\section*{Two-centre Pariser--Parr--Pople model: singles CI and full CI}

\subsection*{1. Model and conventions}

Two electrons occupy two real orthonormal orbitals $\chi_1,\chi_2$, one on each of two fixed centres. For a $\pi$ bond of the ethylene type these stand for the two $p$ orbitals that form the bond. All other electrons belong to a frozen core. Centres are labelled $1,2$ and electrons $a,b$. The Hamiltonian is spin-free,
\begin{equation}
H=h(a)+h(b)+v(a,b),
\end{equation}
where $h$ contains the kinetic energy and the core potential, and $v(a,b)=v(b,a)$ is the repulsion. The constant core--core energy is dropped.

The centres are equivalent: a reflection that interchanges $\chi_1$ and $\chi_2$ leaves $h$ and $v$ unchanged. ``Even'' and ``odd'' refer to this reflection. The one-electron integrals are
\begin{equation}
h_{11}=h_{22}=\alpha,\qquad h_{12}=h_{21}=\beta<0 .
\end{equation}
Two-electron integrals are written in charge-cloud notation,
\begin{equation}
(ij|kl)=\iint \chi_i(a)\chi_j(a)\,v(a,b)\,\chi_k(b)\chi_l(b)\,d\mathbf r_a\,d\mathbf r_b .
\end{equation}
The Pariser--Parr--Pople (PPP) model imposes zero differential overlap (ZDO):
\begin{equation}\label{zdo}
(ij|kl)=\delta_{ij}\,\delta_{kl}\,\gamma_{ik},\qquad
\gamma_{11}=\gamma_{22}>\gamma_{12}=\gamma_{21}.
\end{equation}
Abbreviations:
\begin{equation}\label{abbr}
\begin{gathered}
J=\tfrac12(\gamma_{11}+\gamma_{12}),\qquad K=\tfrac12(\gamma_{11}-\gamma_{12})>0,\\
E_0=2\alpha+J,\qquad D=\sqrt{K^2+4\beta^2}>K .
\end{gathered}
\end{equation}

Two electrons in four spin orbitals have six states. By the Pauli principle, a spatial function symmetric in the electrons goes with a spin singlet, an antisymmetric one with a triplet. With electron $a$ written first in each product:
\begin{itemize}
\item $\chi_1\chi_1+\chi_2\chi_2$ and $\chi_1\chi_2+\chi_2\chi_1$ span two even singlets, the lower called N and the upper Z;
\item $\chi_1\chi_1-\chi_2\chi_2$ is an odd singlet, V;
\item $\chi_1\chi_2-\chi_2\chi_1$ is an odd triplet, T, with three spin components.
\end{itemize}

Two schemes of configuration interaction (CI) are compared. \emph{Singles CI} (subscript S) diagonalises $H$ in the space of a reference determinant and its single substitutions; the reference has the even orbital doubly occupied. \emph{Full CI} (subscript F) diagonalises $H$ among all six states. The italic letters $T,V,Z$ denote excitation energies, measured from the lowest singlet of the scheme in question.

\paragraph{Result to be derived.}
\begin{equation}\label{singles}
T_{\rm S}=-2\beta-K,\qquad V_{\rm S}=-2\beta+K,
\end{equation}
\begin{equation}\label{full}
T_{\rm F}=D-K,\qquad V_{\rm F}=D+K,\qquad Z_{\rm F}=2{D},
\end{equation}
\begin{equation}\label{split}
V_{\rm S}-T_{\rm S}=V_{\rm F}-T_{\rm F}=\gamma_{11}-\gamma_{12}.
\end{equation}

\subsection*{2. Route A: molecular orbitals and determinants}

\paragraph{Orbitals.} The basis contains one even and one odd combination,
\begin{equation}
g=\frac{\chi_1+\chi_2}{\sqrt2},\qquad u=\frac{\chi_1-\chi_2}{\sqrt2},
\end{equation}
with
\begin{equation}
h_{gg}=\alpha+\beta,\qquad h_{uu}=\alpha-\beta,\qquad h_{gu}=0 .
\end{equation}
Since $\beta<0$, $g$ is the bonding orbital.

\paragraph{Repulsion integrals.} The orbital products are
\begin{equation}\label{products}
\begin{gathered}
g^2=\tfrac12(\chi_1^2+\chi_2^2)+\chi_1\chi_2,\qquad
u^2=\tfrac12(\chi_1^2+\chi_2^2)-\chi_1\chi_2,\\
gu=\tfrac12(\chi_1^2-\chi_2^2).
\end{gathered}
\end{equation}
By \eqref{zdo}, the term $\chi_1\chi_2$ contributes to no repulsion integral. Hence
\begin{equation}\label{moint}
\begin{aligned}
(gg|gg)=(uu|uu)=(gg|uu)&=\tfrac14(2\gamma_{11}+2\gamma_{12})=J,\\
(gu|gu)&=\tfrac14(2\gamma_{11}-2\gamma_{12})=K,\\
(gg|gu)=(uu|gu)&=\tfrac14(\gamma_{11}-\gamma_{12}+\gamma_{21}-\gamma_{22})=0 .
\end{aligned}
\end{equation}
So $J$ is the common Coulomb integral of the molecular orbitals and $K$ their exchange integral.

\paragraph{Reference.} With $g$ doubly occupied, the Fock matrix is $F_{pq}=h_{pq}+2(pq|gg)-(pg|gq)$. By \eqref{moint}, $F_{gu}=0$, so the reference solves the restricted Hartree--Fock equations. Its orbital energies are
\begin{equation}\label{orben}
\varepsilon_g=\alpha+\beta+J,\qquad \varepsilon_u=\alpha-\beta+J+\gamma_{12} .
\end{equation}

\paragraph{Matrix elements.} Let $|pq\rangle$ be the normalised determinant of the orthonormal spin orbitals $p,q$. For two electrons the Slater--Condon rules read
\begin{equation}\label{sc}
\begin{aligned}
\langle pq|H|rs\rangle={}&h_{pr}\delta_{qs}+\delta_{pr}h_{qs}-h_{ps}\delta_{qr}-\delta_{ps}h_{qr}\\
&+(pr|qs)-(ps|qr),
\end{aligned}
\end{equation}
where the integrals now include spin. A bar marks spin down, no bar spin up. $H$ conserves the spin projection $M_S$. The four determinants with $M_S=0$ have the diagonal elements
\begin{equation}
\begin{aligned}
\langle g\bar g|H|g\bar g\rangle&=2h_{gg}+(gg|gg)=E_0+2\beta,\\
\langle u\bar u|H|u\bar u\rangle&=2h_{uu}+(uu|uu)=E_0-2\beta,\\
\langle g\bar u|H|g\bar u\rangle=\langle u\bar g|H|u\bar g\rangle&=h_{gg}+h_{uu}+(gg|uu)=E_0 .
\end{aligned}
\end{equation}
Determinants that differ in both spin orbitals are coupled by the exchange integral:
\begin{equation}
\langle g\bar g|H|u\bar u\rangle=\langle g\bar u|H|u\bar g\rangle=(gu|gu)=K .
\end{equation}
Those that differ in one spin orbital are coupled by $h_{gu}+(gg|gu)$ or by $h_{gu}+(uu|gu)$. Both sums vanish.

\paragraph{Spin adaptation.} Define
\begin{equation}
\begin{gathered}
\Phi_{\rm N}=|g\bar g\rangle,\qquad \Phi_{\rm Z}=|u\bar u\rangle,\\
\Phi_{\rm V}=\frac{|g\bar u\rangle+|u\bar g\rangle}{\sqrt2},\qquad
\Phi_{\rm T}=\frac{|g\bar u\rangle-|u\bar g\rangle}{\sqrt2}.
\end{gathered}
\end{equation}
Expanding the determinants gives $\Phi_{\rm V}$ the symmetric spatial factor $(gu+ug)/\sqrt2$ and $\Phi_{\rm T}$ the antisymmetric factor $(gu-ug)/\sqrt2$. Thus $\Phi_{\rm V}$ is the odd singlet and $\Phi_{\rm T}$ the triplet. In the order N, Z, V, T the matrix is
\begin{equation}\label{cimat}
\mathbf H=E_0\mathbf 1+
\begin{pmatrix}
2\beta&K&0&0\\
K&-2\beta&0&0\\
0&0&K&0\\
0&0&0&-K
\end{pmatrix}.
\end{equation}
For the two determinants with $M_S=\pm1$, \eqref{sc} gives $h_{gg}+h_{uu}+(gg|uu)-(gu|gu)=E_0-K$. They complete the triplet.

\paragraph{Singles CI.} $\Phi_{\rm Z}$ is a double substitution, so its row and column are deleted. What remains of \eqref{cimat} is diagonal:
\begin{equation}
E_{\rm N}^{\rm S}=E_0+2\beta,\qquad E_{\rm T}=E_0-K,\qquad E_{\rm V}=E_0+K .
\end{equation}
Subtracting $E_{\rm N}^{\rm S}$ gives $T_{\rm S}=-2\beta-K$ and $V_{\rm S}=-2\beta+K$, which is \eqref{singles}. In terms of the orbital gap from \eqref{orben}, $\Delta\varepsilon=\varepsilon_u-\varepsilon_g=-2\beta+\gamma_{12}$, the same energies are $\Delta\varepsilon-J$ and $\Delta\varepsilon-\gamma_{12}+K$.

\paragraph{Full CI.} Restoring $\Phi_{\rm Z}$ leaves $E_{\rm T}$ and $E_{\rm V}$ unchanged. With $\lambda=E-E_0$, the even block has the secular equation
\begin{equation}
(2\beta-\lambda)(-2\beta-\lambda)-K^2=\lambda^2-4\beta^2-K^2=0 .
\end{equation}
Its roots are $\lambda=\pm D$, so
\begin{equation}
E_{\rm N}^{\rm F}=E_0-D,\qquad E_{\rm Z}=E_0+D .
\end{equation}
Since $D>K>0$, the levels rise in the order N, T, V, Z. Subtracting $E_{\rm N}^{\rm F}$ gives $D-K$, $D+K$ and $2{D}$, which is \eqref{full}. In both schemes $E_{\rm V}-E_{\rm T}=\gamma_{11}-\gamma_{12}$, which is \eqref{split}.

\paragraph{Ground state.} The eigenvector for $\lambda=-D$ is
\begin{equation}\label{ground}
\Psi_{\rm N}=\cos\theta\,\Phi_{\rm N}-\sin\theta\,\Phi_{\rm Z},\qquad
\cos2\theta=\frac{-2\beta}{D},\qquad \sin2\theta=\frac KD .
\end{equation}
In its spatial factor, $\chi_1\chi_1$ and $\chi_2\chi_2$ each have the coefficient $(\cos\theta-\sin\theta)/2$. The ionic weight, defined as the probability that both electrons are on the same centre, is therefore
\begin{equation}\label{ion}
p_{\rm ion}=\tfrac12(1-\sin2\theta)=\tfrac12\Bigl(1-\frac KD\Bigr).
\end{equation}

\subsection*{3. Route B: operator algebra on the centres}

\paragraph{Two-state operators.} Spin is factored off, and $H$ acts on the four-dimensional space of products $\chi_i(a)\chi_k(b)$. For each electron introduce, in the basis $\chi_1,\chi_2$,
\begin{equation}
x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad
z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\end{equation}
The operator $x$ moves the electron to the other centre, and $z$ records its position. They obey
\begin{equation}\label{alg}
x^2=z^2=1,\qquad xz=-zx,\qquad
\operatorname{tr}x=\operatorname{tr}z=\operatorname{tr}(zx)=0 .
\end{equation}
Operators of different electrons commute.

\paragraph{Hamiltonian.} The one-electron part is $h=\alpha+\beta x$. By \eqref{zdo}, the repulsion is diagonal in the products. It equals $\gamma_{11}$ when the electrons share a centre ($z_az_b=1$) and $\gamma_{12}$ when they do not ($z_az_b=-1$). Hence $v=J+Kz_az_b$, and
\begin{equation}\label{W}
H=E_0+W,\qquad W=\beta(x_a+x_b)+Kz_az_b .
\end{equation}

\paragraph{Reflection.} The reflection moves both electrons: $P=x_ax_b$, with $P^2=1$. It commutes with $x_a+x_b$. It also commutes with $z_az_b$, because the two sign changes from \eqref{alg} cancel. So $W$ acts separately in the even and odd sectors, whose projectors are
\begin{equation}
\Pi_\pm=\tfrac12(1\pm P),\qquad \operatorname{tr}\Pi_\pm=2 .
\end{equation}
Each sector is two-dimensional.

\paragraph{Square of the Hamiltonian.} Both $x_a$ and $x_b$ anticommute with $z_az_b$, so the cross terms in $W^2$ cancel. With $(x_a+x_b)^2=2+2P$,
\begin{equation}\label{square}
W^2=K^2+2\beta^2(1+P).
\end{equation}
Thus $W^2=D^2$ in the even sector and $W^2=K^2$ in the odd sector.

\paragraph{Signs of the eigenvalues.} The trace of a product of an $a$ operator and a $b$ operator is the product of their traces. Every term of $W$, and every term of
\begin{equation}
WP=\beta(x_a+x_b)+K(z_ax_a)(z_bx_b),
\end{equation}
contains a traceless factor. Hence $\operatorname{tr}(W\Pi_\pm)=0$, and the two eigenvalues in each sector sum to zero. They are $\pm D$ in the even sector and $\pm K$ in the odd sector.

\paragraph{Spin labels.} Let $Q$ interchange the positions of the two electrons; $Q=1$ for singlets and $Q=-1$ for the triplet. If the electrons share a centre, $Q$ acts as the identity. If they do not, $Q$ moves both and acts as $P$. The two cases combine into
\begin{equation}\label{Q}
Q=\tfrac12(1+z_az_b)+\tfrac12P(1-z_az_b)=\Pi_++\Pi_-z_az_b .
\end{equation}
In the even sector $Q=1$: both states are singlets, N at $W=-D$ and Z at $W=D$.

In the odd sector $Q=z_az_b$. Moreover $(x_a+x_b)P=x_a+x_b$, so $(x_a+x_b)\Pi_-=0$ and the hopping term drops out:
\begin{equation}\label{odd}
W\Pi_-=KQ\,\Pi_- .
\end{equation}
The singlet V therefore has $W=K$ and both electrons on the same centre. The triplet T has $W=-K$ and one electron on each centre. Their total energies are
\begin{equation}\label{oddE}
E_{\rm V}=2\alpha+\gamma_{11},\qquad E_{\rm T}=2\alpha+\gamma_{12}.
\end{equation}

\paragraph{Full CI.} The spectrum of $W$ is $-D,-K,K,D$ for N, T, V, Z. Measured from $-D$, the excited levels lie at $D-K$, $D+K$ and $2{D}$. This is \eqref{full}.

\paragraph{Singles CI.} A closed-shell determinant has the spatial factor $\varphi(a)\varphi(b)$, with $\varphi$ normalised. Put $\xi=\langle\varphi|x|\varphi\rangle$ and $\zeta=\langle\varphi|z|\varphi\rangle$. Since $|\xi|\le1$, $\beta<0$ and $K>0$,
\begin{equation}\label{bound}
\langle W\rangle=2\beta\xi+K\zeta^2\ge2\beta .
\end{equation}
Equality requires $\xi=1$, that is $x\varphi=\varphi$; then $\zeta=0$, because $z$ anticommutes with $x$. The lowest closed-shell state is thus the reference, written $|0\rangle$:
\begin{equation}
x_a|0\rangle=x_b|0\rangle=|0\rangle,\qquad \langle0|W|0\rangle=2\beta .
\end{equation}
The orbital orthogonal to $\varphi$ is $z\varphi$, since $xz\varphi=-z\varphi$. The single substitutions therefore have the spatial factors $z_a|0\rangle$ and $z_b|0\rangle$. These are orthonormal and have $P=-1$, so they span the whole odd sector. The reference is even and does not couple to them.

The hopping term annihilates both, since $(x_a+x_b)z_a|0\rangle=z_a(-x_a+x_b)|0\rangle=0$ and likewise for $z_b$. The repulsion term turns each into the other. Hence
\begin{equation}
W(z_a\pm z_b)|0\rangle=\pm K\,(z_a\pm z_b)|0\rangle .
\end{equation}
The upper sign belongs to the symmetric function, V, and the lower sign to the antisymmetric one, T. Measured from $2\beta$, they lie at $-2\beta\pm K$. This is \eqref{singles}.

Both schemes contain the whole odd sector, so both have the energies \eqref{oddE}. Their difference is \eqref{split}: the V--T splitting is the cost of bringing the two electrons onto one centre.

\paragraph{Ground state.} From \eqref{alg} and \eqref{W}, $Wz_az_b+z_az_bW=\gamma_{11}-\gamma_{12}$. Its expectation value in the state with $W=-D$ gives $\langle z_az_b\rangle=-K/D$. The ionic weight is $\tfrac12\langle1+z_az_b\rangle=\tfrac12(1-K/D)$, in agreement with \eqref{ion}.

\subsection*{4. What each route assumes}

\paragraph{Both routes.} The premises are two electrons in two orthonormal orbitals, fixed equivalent centres, a frozen core, a spin-free Hamiltonian, ZDO, $\beta<0$ and $\gamma_{11}>\gamma_{12}$. One set of parameters serves for all states. Neither route expands in $K/|\beta|$, so \eqref{singles}--\eqref{split} hold for every positive value of that ratio.

\paragraph{Route A.} Reflection symmetry fixes the molecular orbitals, and orthonormality permits the rules \eqref{sc}. The condition $F_{gu}=0$ shows that the reference is stationary; this route does not need it to be a minimum.

ZDO enters at one step, the evaluation \eqref{moint}. Suppose it is dropped while symmetry and orthonormality are kept, with $\gamma_{11}=(11|11)$ and $\gamma_{12}=(11|22)$. The integrals $(gg|gu)$ and $(uu|gu)$ still vanish by symmetry, so the block structure survives, and
\begin{equation}
E_{\rm V,T}=h_{gg}+h_{uu}+(gg|uu)\pm(gu|gu).
\end{equation}
The product $gu$ in \eqref{products} contains no term $\chi_1\chi_2$, so $(gu|gu)$ is still $K$. The splitting \eqref{split} thus holds without ZDO. The sum $E_{\rm N}^{\rm F}+E_{\rm Z}$ is the trace of the even block, which gives
\begin{equation}\label{sumrule}
\begin{aligned}
Z_{\rm F}-T_{\rm F}-V_{\rm F}&=(gg|gg)+(uu|uu)-2(gg|uu)\\
&=4\,(12|12).
\end{aligned}
\end{equation}
The last step uses $g^2-u^2=2\chi_1\chi_2$. The relation $Z_{\rm F}=T_{\rm F}+V_{\rm F}$ contained in \eqref{full} therefore rests on the ZDO condition $(12|12)=0$.

\paragraph{Route B.} The algebra \eqref{alg} requires two orbitals per electron. The spin labels require that the state factor into a spatial part and a spin part, as it does for two electrons with a spin-free Hamiltonian. ZDO enters at the start, by making $v$ diagonal in \eqref{W}.

Equivalence of the centres excludes from $W$ a term proportional to $z_a+z_b$, which $h_{11}\ne h_{22}$ or $\gamma_{11}\ne\gamma_{22}$ would produce. Such a term anticommutes with $P$ and would couple the two sectors. The identity \eqref{square} holds for either sign of $\beta$ and $K$; the signs serve to order the levels and to prove the bound \eqref{bound}. This route needs no molecular-orbital integrals and no secular equation, and it obtains the full CI spectrum without a reference state.

\subsection*{5. Consequences and a model $\pi$ bond}

\paragraph{Common shift.} The two schemes share $E_{\rm T}$ and $E_{\rm V}$ and differ in the ground level. At equal parameters, full CI raises both excitation energies by the magnitude of the ground-state correlation energy,
\begin{equation}\label{shift}
\delta=E_{\rm N}^{\rm S}-E_{\rm N}^{\rm F}=D-2|\beta|=\frac{K^2}{D+2|\beta|}>0 .
\end{equation}

\paragraph{Parameters from two energies.} Equation \eqref{singles} gives $T_{\rm S}+V_{\rm S}=-4\beta$, and \eqref{full} gives $T_{\rm F}V_{\rm F}=4\beta^2$. Prescribed energies $V>T>0$ are therefore reproduced by
\begin{equation}\label{fit}
K=\frac{V-T}{2},\qquad \beta_{\rm S}=-\frac{T+V}{4},\qquad \beta_{\rm F}=-\frac{\sqrt{TV}}{2}.
\end{equation}
So $2|\beta|$ is the arithmetic mean of $T$ and $V$ in singles CI and their geometric mean in full CI, whence $|\beta_{\rm F}|<|\beta_{\rm S}|$. Because $E_0$ cancels from every excitation energy, $\alpha$ and $\gamma_{11}+\gamma_{12}$ remain undetermined.

\paragraph{Numbers.} Take a model $\pi$ bond of the ethylene type with the assumed excitation energies $T=4.4$~eV and $V=7.6$~eV. All values below belong to this model. In either scheme $\gamma_{11}-\gamma_{12}=3.20$~eV and $K=1.60$~eV. From \eqref{fit}, $\beta_{\rm S}=-3.00$~eV and $\beta_{\rm F}=-2.89$~eV. Inserting each value in each scheme gives:

\begin{center}
\begin{tabular}{llccc}
\hline
Scheme & Parameter & $T$ (eV) & $V$ (eV) & $Z$ (eV)\\
\hline
singles CI & $\beta_{\rm S}$ & 4.40 & 7.60 & absent\\
full CI & $\beta_{\rm S}$ & 4.61 & 7.81 & 12.42\\
singles CI & $\beta_{\rm F}$ & 4.18 & 7.38 & absent\\
full CI & $\beta_{\rm F}$ & 4.40 & 7.60 & 12.00\\
\hline
\end{tabular}
\end{center}

With $\beta_{\rm F}$, $D=6.00$~eV and the shift \eqref{shift} is $\delta=0.22$~eV. By \eqref{ground}, the doubly excited configuration has the weight $\sin^2\theta=\tfrac12(1-2|\beta|/D)$ in the ground state, here 1.8\,\%. This admixture lowers the ionic weight \eqref{ion} from one half in the reference to 0.367.

\paragraph{Weak bond.} Let $|\beta|$ decrease at fixed $K$. By \eqref{singles}, singles CI puts the triplet below the reference once $|\beta|<K/2$, which is 0.80~eV in the model. In full CI,
\begin{equation}
T_{\rm F}=\frac{4\beta^2}{D+K}=\frac{4\beta^2}{\gamma_{11}-\gamma_{12}}+O\!\left(\frac{\beta^4}{K^3}\right).
\end{equation}
The first form is positive, so the full CI ground state is a singlet for every $\beta\ne0$.

As the bond weakens, the singles CI energies fall along straight lines and $T_{\rm S}$ turns negative below $|\beta|=K/2$, while the full CI curves level off, $T_{\rm F}$ at zero and $V_{\rm F}$ at $\gamma_{11}-\gamma_{12}=3.20$~eV. The curves are \eqref{singles} and \eqref{full} as functions of $|\beta|$ at fixed $K=1.60$~eV, each measured from the level N of its own scheme. The V--T splitting is the same everywhere, whereas the shift $\delta$ between the schemes grows from 0.22~eV at $|\beta_{\rm F}|=2.89$~eV to $K$ as $\beta\to0$.

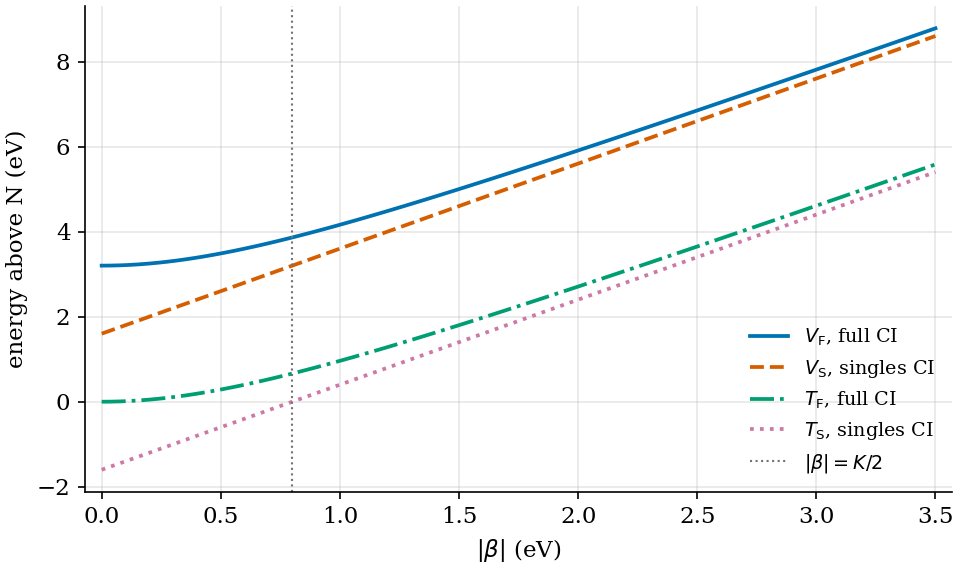

